# Inverse piezoelectric stress in a laterally clamped nitride barrier

An electric field along the polar axis of a nitride barrier tries to change the barrier's shape. The substrate holds the in-plane dimensions, while the top surface can move. This guide derives the in-plane stress that results and evaluates it for a lattice-matched InAlN barrier. At each **Pause**, write down your prediction before reading on.

## Premises and conventions

1. The barrier is a uniform wurtzite layer. Axis 3 is the $+c$ direction and points out of the top surface; axes 1 and 2 lie in the plane.
2. Strains $\epsilon_i$ and stresses $\sigma_i$ carry Voigt indexes. Tensile stress and extension are positive. Strain is measured from the barrier's stress-free state at zero field.
3. The total field in the barrier is uniform, with the single component $E$ along $+c$.
4. The substrate fixes $\epsilon_1=\epsilon_2=\epsilon$ and $\epsilon_6=0$, whatever the field.
5. The top surface carries no traction, and no body force acts.
6. The response is linear in strain and field. Stresses quadratic in the field, including the electrostatic attraction between electrodes, are left out of the model.

The elastic constants $c_{ij}$ are taken at constant field. The piezoelectric constants $e_{ij}$ are stress constants, in charge per area. The permittivity $\kappa$ is taken at constant strain, and $P_0$ is the spontaneous polarisation along $+c$.

## Step 1: from energy to stress

The electric enthalpy density $H$ obeys $dH=\sum_i\sigma_i\,d\epsilon_i-D\,dE$, where $D$ is the electric displacement along $+c$. For wurtzite symmetry, with the shear strains set to zero,

$$
\begin{aligned}
H={}&\tfrac12c_{11}(\epsilon_1^2+\epsilon_2^2)+c_{12}\epsilon_1\epsilon_2+c_{13}(\epsilon_1+\epsilon_2)\epsilon_3+\tfrac12c_{33}\epsilon_3^2\\
&-\left[e_{31}(\epsilon_1+\epsilon_2)+e_{33}\epsilon_3\right]E-\tfrac12\kappa E^2-P_0E .
\end{aligned}
$$

Setting the shear strains to zero is justified as follows. The substrate gives $\epsilon_6=0$. With no in-plane field, $\sigma_4=c_{44}\epsilon_4$ and $\sigma_5=c_{44}\epsilon_5$. In a laterally uniform layer, force balance makes both stresses independent of height, and the free surface makes them zero. Since $c_{44}>0$, both strains vanish.

**Pause 1.** Which derivatives of $H$ give the in-plane and the vertical stress? Does $P_0$ appear in them?

Differentiation at fixed $E$ gives

$$\sigma_1=\frac{\partial H}{\partial\epsilon_1}=c_{11}\epsilon_1+c_{12}\epsilon_2+c_{13}\epsilon_3-e_{31}E,$$

$$\sigma_3=\frac{\partial H}{\partial\epsilon_3}=c_{13}(\epsilon_1+\epsilon_2)+c_{33}\epsilon_3-e_{33}E.$$

The term $-P_0E$ contains no strain, so $P_0$ drops out of both stresses. It can affect them through its contribution to the total field $E$.

Inserting the clamp $\epsilon_1=\epsilon_2=\epsilon$ leaves

$$\sigma_1=(c_{11}+c_{12})\epsilon+c_{13}\epsilon_3-e_{31}E,$$

$$\sigma_3=2c_{13}\epsilon+c_{33}\epsilon_3-e_{33}E.$$

## Step 2: let the top surface move

The vertical strain $\epsilon_3$ is still unknown.

**Pause 2.** Which premise fixes it: zero vertical strain or zero vertical stress?

The surface is free, so the condition concerns stress. Lateral uniformity reduces vertical force balance to $d\sigma_3/dz=0$. Because $\sigma_3=0$ at the top, $\sigma_3=0$ throughout the barrier. Solving for the strain gives

$$\epsilon_3=\frac{e_{33}E-2c_{13}\epsilon}{c_{33}}.$$

Elastic stability requires $c_{33}>0$, so the division is allowed. The first term is the vertical strain driven by the field; the second is the Poisson response to the in-plane strain.

## Step 3: eliminate the vertical strain

**Pause 3.** Substitute this $\epsilon_3$ into $\sigma_1$. What sign will the $e_{33}$ term have, and what sign will the $e_{31}$ term have?

Substitution gives

$$\sigma_1=(c_{11}+c_{12})\epsilon+\frac{c_{13}}{c_{33}}\left(e_{33}E-2c_{13}\epsilon\right)-e_{31}E.$$

Collecting the coefficients of $\epsilon$ and $E$ yields

$$\boxed{\sigma_1=Y\epsilon+gE},$$

$$Y=c_{11}+c_{12}-\frac{2c_{13}^2}{c_{33}},\qquad g=\frac{c_{13}e_{33}}{c_{33}}-e_{31}.$$

The same steps for axis 2 give $\sigma_2=\sigma_1$.

The two parts of $g$ have separate origins. If the vertical strain were also held at zero, the field would produce the stress $-e_{31}E$. Releasing the top surface lets the field change the thickness, and this change acts on the clamped plane through $c_{13}$. That adds $c_{13}e_{33}E/c_{33}$.

## Step 4: check the result through the energy

Insert the solved $\epsilon_3$ into $H$ and call the result $h(\epsilon,E)$.

**Pause 4.** Should $\partial h/\partial\epsilon$ equal $\sigma_1$ or $2\sigma_1$?

Changing $\epsilon$ stretches both in-plane axes. The chain rule gives

$$\frac{\partial h}{\partial\epsilon}=\sigma_1+\sigma_2+\sigma_3\frac{\partial\epsilon_3}{\partial\epsilon}=2\sigma_1,$$

because $\sigma_3=0$ and $\sigma_2=\sigma_1$. Direct substitution gives

$$h=Y\epsilon^2+2g\epsilon E-\frac12\left(\kappa+\frac{e_{33}^2}{c_{33}}\right)E^2-P_0E.$$

Its strain derivative is $2(Y\epsilon+gE)$, in agreement with the boxed result. Its field derivative gives

$$D=-\frac{\partial h}{\partial E}=P_0-2g\epsilon+\left(\kappa+\frac{e_{33}^2}{c_{33}}\right)E.$$

Thus the coefficient $g$ that turns field into stress also turns in-plane strain into polarisation, with the factor $-2$.

At zero field, $h=Y\epsilon^2$ is the elastic energy density. Elastic stability makes it positive for every nonzero $\epsilon$, so $Y>0$.

## Step 5: match the lattice

Now take the barrier as lattice-matched to its substrate at zero field.

**Pause 5.** Which terms survive, and does the barrier remain unstrained when the field is applied?

Lattice matching means $\epsilon=0$, hence

$$\sigma_1=gE,\qquad \epsilon_3=\frac{e_{33}}{c_{33}}E.$$

The in-plane strain stays zero, but for $e_{33}\ne0$ a nonzero field strains the barrier vertically. For $g\ne0$ it also produces in-plane stress. Lattice matching therefore removes the mismatch stress and leaves the inverse piezoelectric stress.

Let $V_b$ be the electrostatic potential at the bottom of the barrier minus that at its top, and let $t$ be the barrier thickness. Then $E=V_b/t$. A positive $V_b$ gives a field along $+c$, towards the top surface. The in-plane force per unit width is

$$N=\sigma_1t=gV_b.$$

At fixed $V_b$, a thinner barrier has a larger stress magnitude when $gV_b\ne0$, but the same force per width.

To connect stress with degradation, adopt a model criterion: damage starts when $\sigma_1$ reaches a tensile threshold $\sigma_c$. For $g>0$, the boxed result gives the threshold field

$$E_c=\frac{\sigma_c-Y\epsilon}{g}.$$

Since $Y>0$, a tensile mismatch strain lowers $E_c$. At lattice match, $E_c=\sigma_c/g$.

## Numerical illustration

Consider a model InAlN barrier with indium fraction 0.17 and aluminium fraction 0.83, lattice-matched by premise. Its thickness is 10 nm and the total potential difference across it is $V_b=$ 4 V. The material constants are assumed:

| Assumed constant | Value |
|---|---:|
| $c_{13}$ | 100 GPa |
| $c_{33}$ | 400 GPa |
| $e_{31}$ | −0.5 C/m² |
| $e_{33}$ | 1.4 C/m² |

**Pause 6.** With these signs, do the two parts of $g$ add or cancel? Is the stress tensile or compressive?

Here $c_{13}e_{33}/c_{33}$ and $-e_{31}$ are both positive, so they add:

$g=$ 0.850 C/m².

The field is

$E=V_b/t=$ 0.400 V/nm,

and the in-plane stress is

$\sigma_1=gE=$ **0.340 GPa**, which is tensile.

Of this, 0.200 GPa comes from $-e_{31}E$ and 0.140 GPa from the release of the top surface. Treating the surface as vertically clamped would omit 41.2 % of the model's stress.

How does the in-plane stress change with barrier thickness, and how much does the free top surface add to it? The plot shows $\sigma_1$ against $t$ for the lattice-matched barrier with the constants above and $V_b$ held at 4 V, once with a free top surface and once with the vertical strain held at zero. Both stresses fall as $1/t$, and the free surface gives the larger tensile stress at every thickness shown, with the widest gap in GPa for the thinnest barrier.

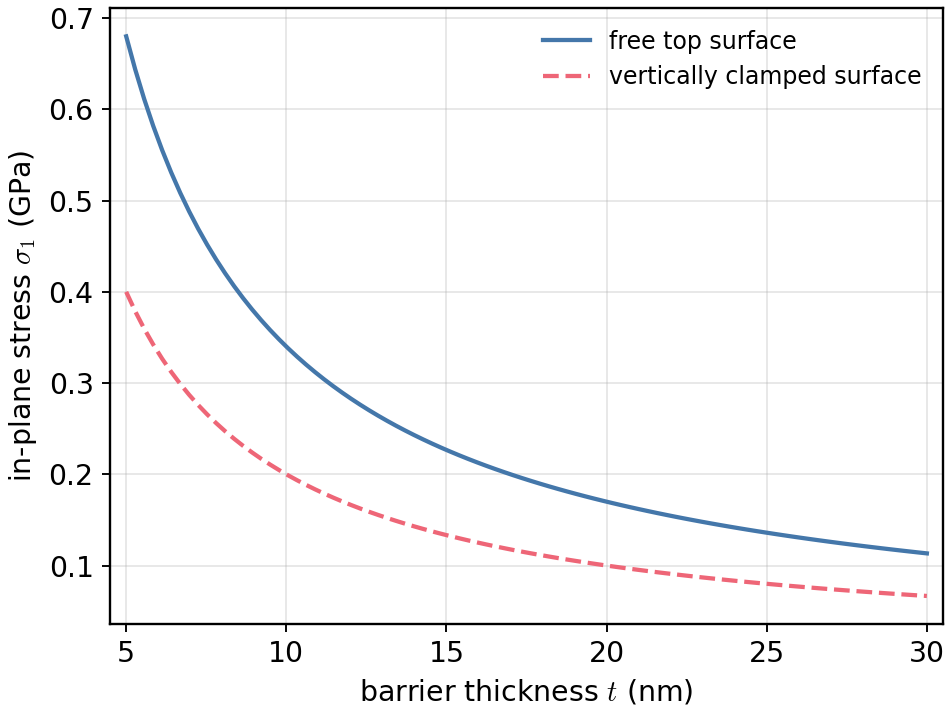

The vertical strain is 0.140 %, which thickens the barrier by 0.0140 nm. The force per unit width is 3.40 N/m. Reversing $V_b$ reverses the sign of each of these responses: the barrier becomes thinner and its in-plane stress becomes compressive. These values belong to the model defined by the assumed constants.